\section*{Overhauser field of an unpolarised nuclear bath: solution key}

\subsection*{Question}

An electron spin $\mathbf S$ sits in a model semiconductor quantum dot. Its envelope covers $N_s$ lattice sites, with $N_s=$ 5 million, and has the same density at each of them. A fraction $p$ of these sites is occupied by a magnetic isotope with nuclear spin $I=3/2$; the assumed value is $p=$ 0.2. The other sites are occupied by isotopes with nuclear spin zero. The dot therefore holds $N=pN_s=$ 1 million spin-3/2 nuclei.

Spin operators are dimensionless, and couplings are angular frequencies. The contact interaction is
\begin{equation}
H=\hbar\sum_{k\in M}A_k\,\mathbf S\cdot\mathbf I_k ,
\label{eq:H}
\end{equation}
where $M$ is the set of magnetic sites. A magnetic nucleus at a site with envelope weight $w_k$ has $\hbar A_k=\mathcal A w_k$, and the weights of all $N_s$ sites add up to one. The coupling energy has the assumed value $\mathcal A=$ 0.1 meV. Replacing one isotope by another leaves the envelope unchanged. The nuclei are unpolarised and uncorrelated.

\begin{description}
\item[(a)] Find the variance $\sigma^2$ of each component of the Overhauser precession frequency. [4 marks]
\item[(b)] Evaluate $\sigma$ for the dot. [3 marks]
\item[(c)] A large field along $z$ is applied, so that the transverse part of the coupling is dropped and the nuclei are static. Find the time $T_2^*$ at which the averaged electron coherence first falls to $1/e$. [3 marks]
\item[(d)] State how $\sigma$ changes (i) when a fixed total coupling is shared equally by four times as many nuclei, and (ii) when $p$ is reduced to $p/4$ at fixed $N_s$ and fixed envelope. [2 marks]
\end{description}

\subsection*{Incorrect attempt: the answers in this section are wrong, except that to (d)(i)}

The envelope is uniform, so each site has the weight $1/N_s$ and the coupling
\begin{equation}
a=\frac{\mathcal A}{\hbar N_s}.
\label{eq:a}
\end{equation}
Its value is 30.4 rad\,ms$^{-1}$. The electron overlaps with $N_s$ nuclei, and the attempt writes the precession frequency as
\begin{equation}
\mathbf\Omega_{\mathrm{wrong}}=a\sum_{k=1}^{N_s}\mathbf I_k ,\qquad I_k=\frac32\ \mbox{for every } k .
\label{eq:wrongsum}
\end{equation}
An unpolarised spin $3/2$ has $\langle I_z^2\rangle=I(I+1)/3=5/4$. Uncorrelated spins add their variances, which gives
\begin{equation}
\sigma_{\mathrm{wrong}}^2=\frac54N_s a^2=\frac{5}{4N_s}\left(\frac{\mathcal A}{\hbar}\right)^2 .
\label{eq:wrongvar}
\end{equation}
The attempt thus obtains $\sigma_{\mathrm{wrong}}=$ 76.0 rad\,$\mu$s$^{-1}$. With a Gaussian decay $\exp(-\sigma^2t^2/2)$ it finds a coherence time $\sqrt2/\sigma_{\mathrm{wrong}}=$ 18.6 ns. For part (d) it answers that $\sigma$ is halved in case (i) and unchanged in case (ii), because $p$ does not occur in (\ref{eq:wrongvar}).

\subsection*{The symptom}

The missing $p$ gives the attempt away. Let $p$ go to zero at fixed $N_s$. No magnetic nucleus is then left, the sum in (\ref{eq:H}) is empty, and the Overhauser frequency vanishes as an operator. Equation (\ref{eq:wrongvar}) still returns the same nonzero variance.

A register of two sites turns the symptom into a contradiction at finite dilution. Let one site carry a spin $3/2$ with coupling $a$, and let the other carry a nucleus of spin zero. The $z$ component of the precession frequency is $\Omega_z=aI_z$, with the eigenvalues $\pm a/2$ and $\pm 3a/2$. Its square has the largest eigenvalue $9a^2/4$, and since the mean is zero, no state of the bath with this mean can have a variance above that value. The counting rule of the attempt, applied to two sites, gives
\begin{equation}
\frac54\times 2\,a^2=\frac52a^2>\frac94a^2 .
\label{eq:bound}
\end{equation}
The claimed variance exceeds the largest squared frequency that the register can produce. The unpolarised average over the four levels is
\begin{equation}
\frac{a^2}{4}\left(\frac94+\frac14+\frac14+\frac94\right)=\frac54a^2 ,
\label{eq:register}
\end{equation}
which is the contribution of one nucleus.

\subsection*{The faulty line}

The fault lies in (\ref{eq:wrongsum}). Its sum runs over all lattice sites and assigns $I=3/2$ to each of them, whereas the sum in (\ref{eq:H}) runs over the magnetic sites. The coupling (\ref{eq:a}) is correct: it contains $N_s$ because the envelope is normalised over all sites, whichever isotope occupies them. Two different numbers therefore enter the problem. The number of sites $N_s$ fixes the coupling of one nucleus, and the number of magnetic nuclei $N$ fixes how many independent contributions are added.

\subsection*{Corrected solution}

\paragraph{Part (a).}
Comparison of (\ref{eq:H}) with $H=\hbar\,\mathbf S\cdot\mathbf\Omega$ identifies the precession frequency
\begin{equation}
\mathbf\Omega=\sum_{k\in M}A_k\mathbf I_k .
\label{eq:Omega}
\end{equation}
With the Zeeman convention $H=g\mu_B\mathbf B\cdot\mathbf S$, the equivalent Overhauser field is $\hbar\mathbf\Omega/(g\mu_B)$, and each of its components has the standard deviation $\hbar\sigma/(|g|\mu_B)$.

An unpolarised nucleus occupies its $2I+1$ levels with equal probability, so its density matrix is the unit matrix divided by $2I+1$. The levels $m$ and $-m$ cancel in the mean, and $\langle I_{k,\alpha}\rangle=0$ for $\alpha=x,y,z$. The second moment along $z$ is
\begin{equation}
\langle I_{k,z}^2\rangle=\frac{1}{2I+1}\sum_{m=-I}^{I}m^2=\frac{I(I+1)}{3}.
\label{eq:second}
\end{equation}
The unit matrix is unchanged by rotations, so the $x$ and $y$ components have the same second moment. This agrees with $I_x^2+I_y^2+I_z^2=I(I+1)$, whose average is shared equally by three components.

Squaring one component of (\ref{eq:Omega}) gives
\begin{equation}
\langle\Omega_\alpha^2\rangle=\sum_{k\in M}A_k^2\langle I_{k,\alpha}^2\rangle+\sum_{k\neq l}A_kA_l\langle I_{k,\alpha}I_{l,\alpha}\rangle .
\label{eq:square}
\end{equation}
In the second sum $k$ and $l$ are both magnetic sites. For uncorrelated nuclei each of its averages factorises into $\langle I_{k,\alpha}\rangle\langle I_{l,\alpha}\rangle=0$. The mean $\langle\Omega_\alpha\rangle$ vanishes as well, so the variance equals the second moment:
\begin{equation}
\sigma^2=\frac{I(I+1)}{3}\sum_{k\in M}A_k^2 .
\label{eq:result}
\end{equation}
The three components together give $\langle\mathbf\Omega^2\rangle=3\sigma^2=I(I+1)\sum_{k\in M}A_k^2$.

The sum may be extended to all sites if each site keeps its own nuclear spin $I_k$. The factor $I_k(I_k+1)/3$ then stands inside the sum and is zero on a site with $I_k=0$. Both forms give the same variance.

\paragraph{Part (b).}
Each of the $N=pN_s$ magnetic nuclei has the coupling $a$ of (\ref{eq:a}). With $I=3/2$, equation (\ref{eq:result}) becomes
\begin{equation}
\sigma=a\sqrt{\frac{5N}{4}}=\frac{\mathcal A}{\hbar}\sqrt{\frac{5p}{4N_s}} .
\label{eq:sigma}
\end{equation}
For the model dot this is $\sigma=$ 34.0 rad\,$\mu$s$^{-1}$.

\paragraph{Part (c).}
With the transverse coupling dropped, the Hamiltonian is $\hbar(\omega_0+\Omega_z)S_z$, where $\omega_0$ is the precession frequency in the applied field. The electron and the bath start in a product state. In the Heisenberg picture $S_+$ acquires the factor $\exp[i(\omega_0+\Omega_z)t]$. Removal of the common phase $\omega_0t$ leaves the bath average
\begin{equation}
W(t)=\langle e^{i\Omega_zt}\rangle=\left[\frac14\sum_{m=-3/2}^{3/2}e^{imat}\right]^N=\left[\cos(at)\cos\frac{at}{2}\right]^N .
\label{eq:W}
\end{equation}
The last step pairs the levels $\pm m$ into $\frac12[\cos(3at/2)+\cos(at/2)]$ and uses the sum formula for cosines. The expansion for small $at$ is
\begin{equation}
\ln W=-\frac58N(at)^2-\frac{17}{192}N(at)^4-\dots
\label{eq:lnW}
\end{equation}
The first term equals $-\sigma^2t^2/2$ by (\ref{eq:sigma}). Keeping this term gives the Gaussian decay and
\begin{equation}
W(t)=e^{-(t/T_2^*)^2},\qquad T_2^*=\frac{\sqrt2}{\sigma}.
\label{eq:T2}
\end{equation}
At $t=T_2^*$ one has $(at)^2=8/(5N)$, so the quartic term of (\ref{eq:lnW}) equals $-17/(75N)$, which tends to zero as $N$ grows. For the dot, (\ref{eq:T2}) gives $T_2^*=$ 41.6 ns. A numerical solution of $W=1/e$ with the full product (\ref{eq:W}) gives a time whose ratio to $\sqrt2/\sigma$ is 1.00000.

\paragraph{Part (d).}
Let $\Lambda=\sum_{k\in M}A_k$ be the total coupling of the magnetic nuclei. If they share it equally, then $A_k=\Lambda/N$, and (\ref{eq:result}) becomes
\begin{equation}
\sigma=\Lambda\sqrt{\frac{I(I+1)}{3N}} .
\label{eq:fixed}
\end{equation}
At fixed $\Lambda$ the standard deviation falls as $1/\sqrt N$. In case (i) the replacement of $N$ by $4N$ halves $\sigma$.

In case (ii) the coupling $a$ of each remaining nucleus stays fixed, and $N$ falls to $N/4$. Equation (\ref{eq:sigma}) then gives $\sigma\propto\sqrt p$, and $\sigma$ is halved again. The two cases change $N$ in opposite directions and agree with each other, because dilution also lowers the total coupling: $\Lambda=Na=p\mathcal A/\hbar$. With this $\Lambda$, equation (\ref{eq:fixed}) reproduces (\ref{eq:sigma}).

\subsection*{Size of the error}

Division of (\ref{eq:wrongvar}) by the square of (\ref{eq:sigma}) gives
\begin{equation}
\frac{\sigma_{\mathrm{wrong}}^2}{\sigma^2}=\frac{N_s}{N}=\frac1p,\qquad
\frac{\sigma_{\mathrm{wrong}}}{\sigma}=\frac{1}{\sqrt p},\qquad
\frac{T_{2,\mathrm{wrong}}^*}{T_2^*}=\sqrt p .
\label{eq:ratio}
\end{equation}
The coupling energy cancels from these ratios. The values for the model dot with 1 million spin-3/2 nuclei are as follows.

\begin{center}
\begin{tabular}{lccc}
Quantity & Wrong & Correct & Wrong/correct\\
\hline
Nuclei counted (millions) & 5 & 1 & 5\\
$\sigma$ (rad\,$\mu$s$^{-1}$) & 76.0 & 34.0 & 2.24\\
$T_2^*$ (ns) & 18.6 & 41.6 & 0.447\\
\end{tabular}
\end{center}

The attempt overstates $\sigma$ by 124 per cent and understates $T_2^*$ by 55.3 per cent. At the time when it predicts a coherence of $1/e=$ 0.368, equation (\ref{eq:T2}) gives $W=e^{-p}=$ 0.819.

\paragraph{A repair that leaves a second error.}
Suppose that $N_s$ is replaced by $N$ in the last form of (\ref{eq:wrongvar}), while $\mathcal A/\hbar$ is kept as the total coupling. The result is
\begin{equation}
\sigma_{\mathrm{half}}=\frac{\mathcal A}{\hbar}\sqrt{\frac{5}{4N}}=\frac{\sigma}{p} .
\label{eq:half}
\end{equation}
This gives 170 rad\,$\mu$s$^{-1}$, which is too large by the factor 5. The replacement has changed the number of terms, but it has also raised the coupling of each nucleus from $\mathcal A/(\hbar N_s)$ to $\mathcal A/(\hbar N)$. Formula (\ref{eq:fixed}) requires the total coupling $p\mathcal A/\hbar$ of the nuclei that are present.

The correct $\sigma$ is compared with $\sigma_{\mathrm{wrong}}$ and $\sigma_{\mathrm{half}}$ in the plot as the magnetic fraction $p$ varies, with $N_s=$ 5 million and $\mathcal A=$ 0.1 meV held fixed. Towards small $p$ the correct value falls, while $\sigma_{\mathrm{wrong}}$ stays constant and $\sigma_{\mathrm{half}}$ rises. All three curves meet at $p=1$, so a check on an undiluted dot would reveal neither error.

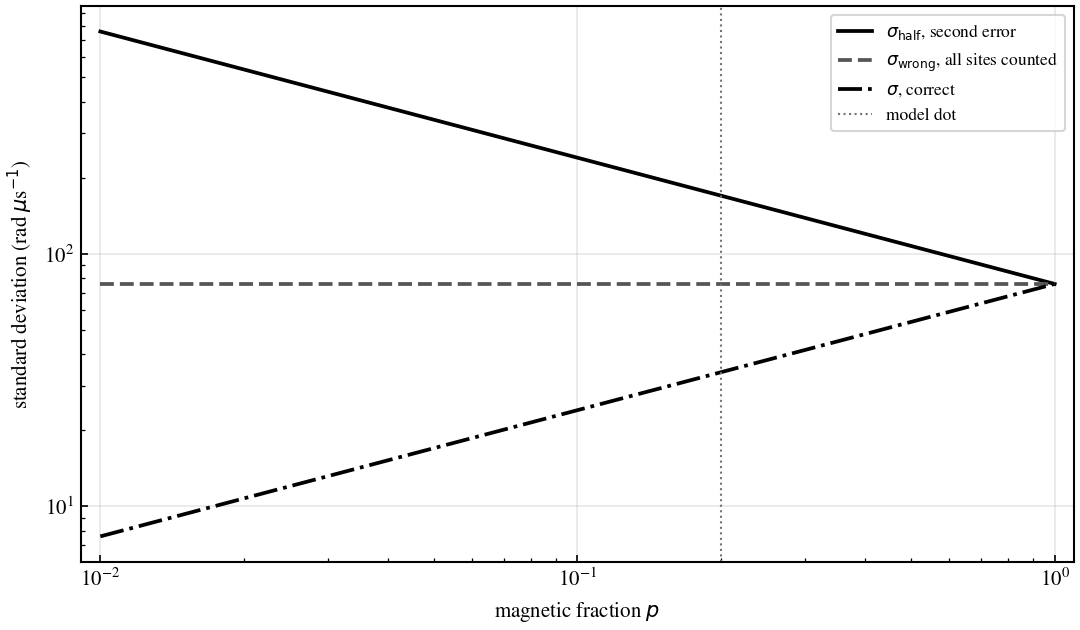

\paragraph{Envelopes with unequal weights.}
Let $a_k=\mathcal Aw_k/\hbar$ be the coupling that site $k$ would have if it were magnetic, and let $c_k$ be one on a magnetic site and zero on any other. Equation (\ref{eq:result}) then reads
\begin{equation}
\sigma^2=\frac{I(I+1)}{3}\sum_{k=1}^{N_s}c_k a_k^2 ,
\label{eq:occupation}
\end{equation}
where $c_k^2=c_k$ has been used. If each site is magnetic with probability $p$, whatever its weight, the average of $c_k$ over isotope arrangements is $p$. The averaged variance is
\begin{equation}
\overline{\sigma^2}=p\,\frac{I(I+1)}{3}\sum_{k=1}^{N_s}a_k^2 .
\label{eq:average}
\end{equation}
Counting all sites as magnetic removes the factor $p$ and overstates this averaged variance by $1/p$, as in the uniform dot. For $p=1$, where each site carries a spin-3/2 nucleus, all $c_k$ equal one, the two counts coincide, and the slip produces no error.